## Monomer-limited etching by a dimerising acid

Formic acid vapour removes a model nickel oxide film in a heated reactor at one fixed temperature. The vapour is an ideal mixture of monomer and dimer with total pressure $P=P_m+P_d$. The made-up removal rates $r$ are:

| $P$ (Pa) | $r$ (nm/s) |
|---|---|
| 8000 | 0.237 |
| 4000 | 0.156 |
| 80 | 0.00745 |

The apparent order is $n=d\ln r/d\ln P$. Between two pressures, the slope of $\ln r$ against $\ln P$ is the mean of $n$ over $\ln P$.

### Wrong attempt

**This attempt is wrong; its error is located below.** It uses the upper two readings to predict the rate at 80 Pa.

1. The slope between the upper two readings is 0.603, which is rounded to $1/2$.
2. Half order proves that the acid adsorbs dissociatively and in equilibrium, with removal proportional to the coverage of one fragment.
3. At low coverage this gives $r=c\sqrt P$, which also holds at lower pressure. Scaling from 8000 Pa gives 0.0237 nm/s at 80 Pa.

### Symptom

The reading at 80 Pa is 0.00745 nm/s, and the slope between the lower two readings is 0.778. With equilibrated adsorption driven by the total pressure $P$, on like sites and without interaction between fragments, the mechanism of line 2 cannot produce this slope. Let the adsorption, with equilibrium constant $b$, place two fragments on two such sites, each fragment with coverage $\theta$. Then

$$\theta^2=bP(1-2\theta)^2,\qquad \theta=\frac{\sqrt{bP}}{1+2\sqrt{bP}},$$

and $r\propto\theta$ has the order

$$n=\frac{1}{2\left(1+2\sqrt{bP}\right)}<\frac12 .$$

A mean of such orders is also below $1/2$.

### Faulty line

Line 2 is at fault. It infers a surface mechanism from an order in total pressure, although the gas itself can supply the square root.

### Mended derivation

Let the dimer be in equilibrium with the monomer, $K=P_d/P_m^2$, and let it be unreactive. Let removal be first order in monomer, $r=kP_m$, with constant $k$. The pressure balance is

$$KP_m^2+P_m-P=0,$$

and its positive root is

$$P_m=\frac{\sqrt{1+4KP}-1}{2K}.$$

Differentiating $\ln P_m$ with respect to $\ln P$ gives

$$n=\frac12\left(1+\frac{1}{\sqrt{1+4KP}}\right).$$

Thus $n\to1$ for $KP\to0$, where $P_m/P\to1$. For $KP\to\infty$, $n\to1/2$ and $P_m/\sqrt{P/K}\to1$.

With an assumed $K=$ 0.001 Pa$^{-1}$, the order is 0.935 at 80 Pa and 0.587 at 8000 Pa. Fixing $k$ by the reading at 8000 Pa gives 0.156 nm/s at 4000 Pa and 0.00744 nm/s at 80 Pa. Both agree with the readings within 1 percent.

Which law follows the readings down to low pressure, $r=kP_m$ or the half-order law $r=c\sqrt P$? Both are plotted against the total pressure on logarithmic axes, with $K=$ 0.001 Pa$^{-1}$ held fixed and each law scaled to the reading at 8000 Pa. The monomer curve follows all three readings and steepens towards low pressure, while the half-order line keeps its slope and ends up well above the reading at 80 Pa.

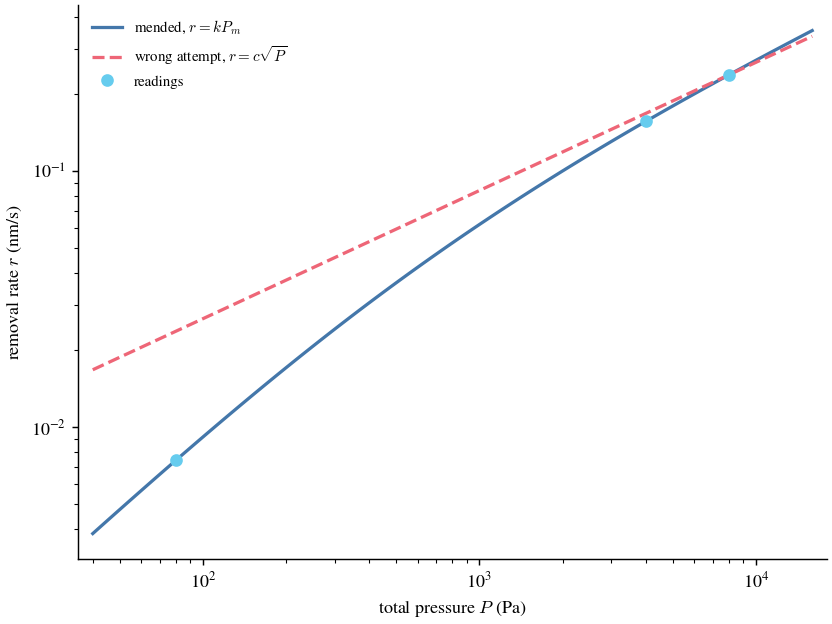

The law $r=kP_m$ does not settle whether the monomer dissociates. An irreversible, rate-limiting dissociation of one monomer on a surface with constant free-site coverage has the same form. A half order in $P$ therefore neither proves nor excludes dissociative adsorption.

### Size of the error

Let $P_L$ and $P_H$ be the lowest and highest pressures. The wrong prediction exceeds the mended one by the factor

$$\frac{r_{\text{wrong}}}{r_{\text{mended}}}
=\sqrt{\frac{P_L}{P_H}}\;\frac{\sqrt{1+4KP_H}-1}{\sqrt{1+4KP_L}-1},$$

which is 3.19 for this model. At 80 Pa, the attempt predicts 0.0237 nm/s instead of 0.00744 nm/s.